## Single-electron counting after the register gain has dropped: what sets the limits?

**Question.** A silicon image sensor multiplies the charge of each pixel in a register. It registers a count whenever the output exceeds a threshold $T$. The register has aged: its mean gain has fallen to 150, and the threshold has stayed where it was. Take the output of one electron as exponentially distributed with mean $g$, and the read noise as Gaussian with standard deviation $s$. How likely is a single electron to be counted now, and how likely is an empty pixel to give a count? How do both probabilities scale when gain, noise or threshold becomes small or large, and where does one regime pass into the next?

---

**Answer.** With $t=T/s$ and $r=s/g$, the two probabilities are

$$p=Q(t)+e^{-tr+r^2/2}\,\Phi(t-r),\qquad p_0=Q(t).$$

Here $p$ belongs to one electron entering the register and $p_0$ to none. $\Phi$ is the standard normal distribution function, $Q=1-\Phi$, and $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$.

For numbers I use a model register with an assumed threshold of 200 electrons, an assumed read noise of 40 electrons and an assumed gain of 1000 before ageing. Threshold and noise are referred to the register output. Then $p$ has fallen from 0.819 to 0.273, while $p_0$ has stayed at 2.87 × 10⁻⁷. All numbers below belong to this model.

### Derivation

The premises are:

- The multiplied charge $X\ge 0$ of one electron has density $e^{-X/g}/g$.
- The noise $n$ has mean zero, after subtraction of the offset, and is independent of $X$.
- An empty pixel delivers $n$ alone, and no spurious charge is created in the register.

A count requires $X>T-n$. If $n>T$, this holds for every $X$, and the case contributes $Q(T/s)$. If $n<T$, the exponential law gives the probability $e^{-(T-n)/g}$. Averaging over the noise yields

$$p=Q\!\left(\frac Ts\right)+e^{-T/g}\int_{-\infty}^{T}e^{n/g}\,\frac{e^{-n^2/(2s^2)}}{s\sqrt{2\pi}}\,dn .$$

Completing the square moves the centre of the Gaussian to $s^2/g$ and leaves a factor $e^{s^2/(2g^2)}$. The integral is therefore $e^{s^2/(2g^2)}\,\Phi(T/s-s/g)$, which gives the formula above.

### Dimensional analysis

$T$, $g$ and $s$ are all measured in output charge. A probability can depend on their ratios alone, and three quantities of one dimension have two independent ratios. I take $t=T/s$ and $r=s/g$; the third ratio is $T/g=tr$. Hence

$$p(\lambda T,\lambda g,\lambda s)=p(T,g,s)\qquad(\lambda>0).$$

This gives a first result for the aged register. Both old probabilities return if threshold and noise shrink by the same factor as the gain. In the model that means a threshold of 30 electrons and a noise of 6 electrons.

Several of the limits below use one auxiliary function,

$$m(x)=\frac{Q(x)}{\varphi(x)}=\int_0^\infty e^{-xy-y^2/2}\,dy .$$

The integral form comes from shifting the integration variable in $Q$ by $x$. It shows that $m$ decreases, and expanding $e^{-y^2/2}$ gives $m(x)=1/x-1/x^3+\dots$ for large positive $x$. From $Q(x)+Q(-x)=1$ one has $m(x)+m(-x)=1/\varphi(x)$.

Since $e^{-tr+r^2/2}=\varphi(t)/\varphi(t-r)$, the result becomes

$$p=\varphi(t)\,[\,m(t)+m(r-t)\,],\qquad A\equiv p-p_0=\varphi(t)\,m(r-t).$$

The contrast $A$ is the part of the detection probability that the electron adds. At fixed $t$, a larger gain means a smaller $r$ and a larger $m(r-t)$, so $p$ rises with gain.

### Gain: large and small, at fixed $T$ and $s$

**Large gain.** The missed fraction is the average of $1-e^{-(T-n)/g}$ over $n<T$. Expanding the exponential gives

$$1-p=\frac{L}{g}-\frac{M}{2g^2}+O(g^{-3}),$$

$$L=T\,\Phi(t)+s\,\varphi(t),\qquad M=(T^2+s^2)\,\Phi(t)+Ts\,\varphi(t).$$

$L$ and $M$ are the averages of $T-n$ and $(T-n)^2$ over $n<T$. At the old gain, the first-order law gives $p\approx$ 0.800, the second-order law gives 0.821, and the full formula gives 0.819. At the present gain, the first-order law gives −0.333. This is negative, so the register has left that regime.

**Small gain.** Average over the multiplied charge instead, with $X=gv$:

$$p=\int_0^\infty e^{-v}\,Q\!\left(t-\frac{g}{s}v\right)dv .$$

A Taylor expansion of $Q$ about $t$, with $\int_0^\infty v^k e^{-v}dv=k!$, yields

$$p=p_0+\varphi(t)\left[\frac gs+\frac{T}{s}\left(\frac{g}{s}\right)^2+(t^2-1)\left(\frac gs\right)^3+\dots\right].$$

The electron's contribution starts linearly in $g$. The second term equals the first when $gT=s^2$, a combination that returns below as a crossover.

### Noise: small and large, at fixed $T$ and $g$

**Small noise.** Replace $m(r-t)$ by $1/\varphi(t-r)-m(t-r)$. This gives, without approximation,

$$p=e^{-T/g+s^2/(2g^2)}-\varphi(t)\,[\,m(t-r)-m(t)\,].$$

The bracket is positive because $m$ decreases, so the first term is an upper bound on $p$. As $s\to0$, $t\to\infty$ and $r\to0$. With $m'(x)\to-1/x^2$ at large $x$, the bracket tends to $r/t^2$, and the subtracted term to $\varphi(T/s)\,s^3/(gT^2)$. It vanishes faster than any power of $s$. What remains is

$$p=e^{-T/g}\left[1+\frac{s^2}{2g^2}+O(s^4)\right].$$

The leading noise correction is positive: the average of $e^{n/g}$ over symmetric noise exceeds one.

**Large noise.** Write $p$ as the average of $\Phi((X-T)/s)$ over $X$, and use $\Phi(z)=\tfrac12+z/\sqrt{2\pi}+O(z^3)$. Because $X$ has mean $g$,

$$p=\frac12+\frac{g-T}{s\sqrt{2\pi}}+O(s^{-3}),\qquad p_0=\frac12-\frac{T}{s\sqrt{2\pi}}+O(s^{-3}).$$

The contrast dies out as $g/(s\sqrt{2\pi})$. For $T>g$, as in the aged register, $p$ approaches one half from below; for $T<g$, as before ageing, from above.

### Threshold: small and large, at fixed $g$ and $s$

Differentiating the formula gives the compact relation

$$\frac{\partial p}{\partial T}=-\frac{p-p_0}{g}.$$

**Small threshold.** With $a=e^{r^2/2}Q(r)$, the contrast at $T=0$,

$$p=\frac12+a-a\,\frac Tg+O(T^2),\qquad p_0=\frac12-\frac{T}{s\sqrt{2\pi}}+O(T^3).$$

**Large threshold.** The small-noise identity applies again, now with $t\to\infty$ at fixed $r$:

$$p= e^{-T/g+s^2/(2g^2)}-\varphi(t)\,\frac{r}{t^2}\,[1+o(1)],\qquad p_0=\frac{\varphi(t)}{t}\,[1+O(t^{-2})].$$

The detection probability falls exponentially on the scale $g$, and the false-count probability falls as a Gaussian on the scale $s$. At fixed $g$ and $s$, the ratio $p/p_0$ therefore grows without bound as the threshold rises.

### Where the crossovers lie

**Noise tail to gain tail: $Tg=s^2$.** The contrast is governed by $m(r-t)$, whose argument changes sign at $r=t$. For large positive argument, $m$ behaves as $1/(r-t)$, and the contrast is that of slightly shifted noise. For large negative argument, $m$ grows as $\sqrt{2\pi}\,e^{(t-r)^2/2}$, and the contrast becomes the exponential tail of the gain. On the line itself $m(0)=\sqrt{\pi/2}$, so

$$p=Q(t)+\tfrac12e^{-t^2/2}\qquad(Tg=s^2).$$

This one line gives a crossover value for each parameter when the other two are held at the present values.

| Parameter varied | Crossover | Value (electrons; gain a pure number) | $p$ there |
|---|---|---|---|
| Gain | $g=s^2/T$ | 8 | 2.15 × 10⁻⁶ |
| Threshold | $T=s^2/g$ | 10.7 | 0.877 |
| Noise | $s=\sqrt{Tg}$ | 173 | 0.381 |

**Most electrons counted to most electrons missed.** The linear large-gain law reaches zero at $g=L$, here 200, and this marks the end of its regime. The full formula gives $p=$ 0.375 there.

A second marker is the gain at which $p=\tfrac12$. Dropping the subtracted term of the small-noise identity leaves $T/g-s^2/(2g^2)=\ln2$. The solution that tends to $T/\ln2$ for small noise is

$$g_{1/2}=\frac{T+\sqrt{T^2-2s^2\ln2}}{2\ln2}\qquad(T^2>2s^2\ln 2).$$

In the model this is 284. The ageing has carried the gain from above this value to below it.

**False counts.** The small-threshold law for $p_0$ reaches zero at $T=s\sqrt{\pi/2}$, here 50.1 electrons. The threshold in use lies above this mark, on the side of the Gaussian tail.

### The aged register in numbers

| Quantity | Before ageing | Now |
|---|---|---|
| Mean gain $g$ | 1000 | 150 |
| $T/s$ | 5 | 5 |
| $s/g$ | 0.0400 | 0.267 |
| $T/g$ | 0.200 | 1.33 |
| Noiseless limit $e^{-T/g}$ | 0.819 | 0.264 |
| Detection probability $p$ | 0.819 | 0.273 |
| Empty-pixel probability $p_0$ | 2.87 × 10⁻⁷ | 2.87 × 10⁻⁷ |

The detection probability has dropped by a factor of 3.00. The register now works in the small-noise regime with $T>g$. There the bound $e^{-T/g+s^2/(2g^2)}$ exceeds $p$ by 1.50 × 10⁻⁸.

The local scaling exponents tell what a further small drift does:

$$\frac{\partial\ln p}{\partial\ln g}=\frac{(tr-r^2)A+r\varphi(t)}{p},\quad
\frac{\partial\ln p}{\partial\ln T}=-\frac{trA}{p},\quad
\frac{\partial\ln p}{\partial\ln s}=\frac{r^2A-r\varphi(t)}{p}.$$

They add to zero, as the invariance under a common rescaling demands. Their present values are 1.26, −1.33 and 0.0711. To first order, a further gain loss of one percent therefore lowers $p$ by 1.26 percent.

### Can the threshold make up for the lost gain?

**Restoring the old detection probability.** Solving $p(T',g,s)=p_{\text{old}}$ at the present gain and noise gives $T'=$ 27.1 electrons. This lies below the standard deviation of the noise, and the empty-pixel probability becomes 0.249. A lower threshold restores $p$, but it doesn't restore the pair $(p,p_0)$: the noise has not shrunk along with the gain.

**Maximising the contrast.** If $p-p_0$ is the figure of merit, set its derivative to zero:

$$\frac{\partial A}{\partial t}=\varphi(t)-rA=0\quad\Longleftrightarrow\quad r\,m(r-t)=1 .$$

As $m$ decreases monotonically from infinity to zero, there is one solution $t_c$. It is positive because $m(r)<1/r$. The contrast rises below it and falls above it. Its limits are

$$T_c\approx\frac{s^2}{g}+s\sqrt{2\ln\frac{g}{s\sqrt{2\pi}}}\quad(s/g\to0),\qquad T_c\to g\quad(s/g\to\infty).$$

The first follows from $m(-x)\approx\sqrt{2\pi}\,e^{x^2/2}$ with $x=t-r$. The second follows from $m(x)\approx1/x-1/x^3$ with $x=r-t$, which gives $t_c\approx1/r$.

For the aged register the full condition gives $T_c=$ 53.0 electrons, with $p=$ 0.715 and $p_0=$ 0.0927. The contrast rises from 0.273 at the unchanged threshold to 0.622, at the price of the larger $p_0$.

The plot below shows the probabilities and the present contrast against the threshold, at a fixed read noise of 40 electrons and gains of 1000 before ageing and 150 now. Lowering the threshold from its present value to $T_c$ raises $p$ by more than $p_0$. Below $T_c$, the empty-pixel probability rises faster than $p$, and the contrast falls again.

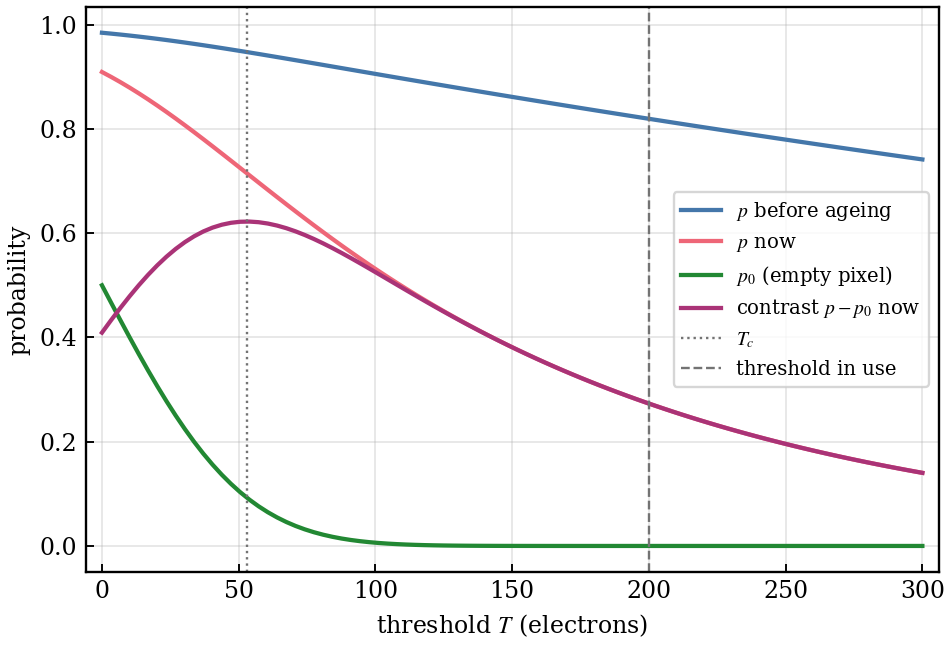

The same condition decides how noise acts on detection. The formulas above give

$$s\,\frac{\partial p}{\partial s}=-r\,\frac{\partial A}{\partial t}.$$

Above $T_c$, a little more noise raises $p$; below $T_c$, it lowers $p$. The unchanged threshold lies above $T_c$, which explains the positive noise exponent 0.0711. The contrast $A$ itself is a separate matter, since $p_0=Q(T/s)$ also rises with $s$.

**Result for the unchanged threshold:** the false-count probability depends on $T/s$ and has not moved. The detection probability follows $e^{-T/g+s^2/(2g^2)}$ to within the difference given above, and the fall in gain has reduced it to 0.273.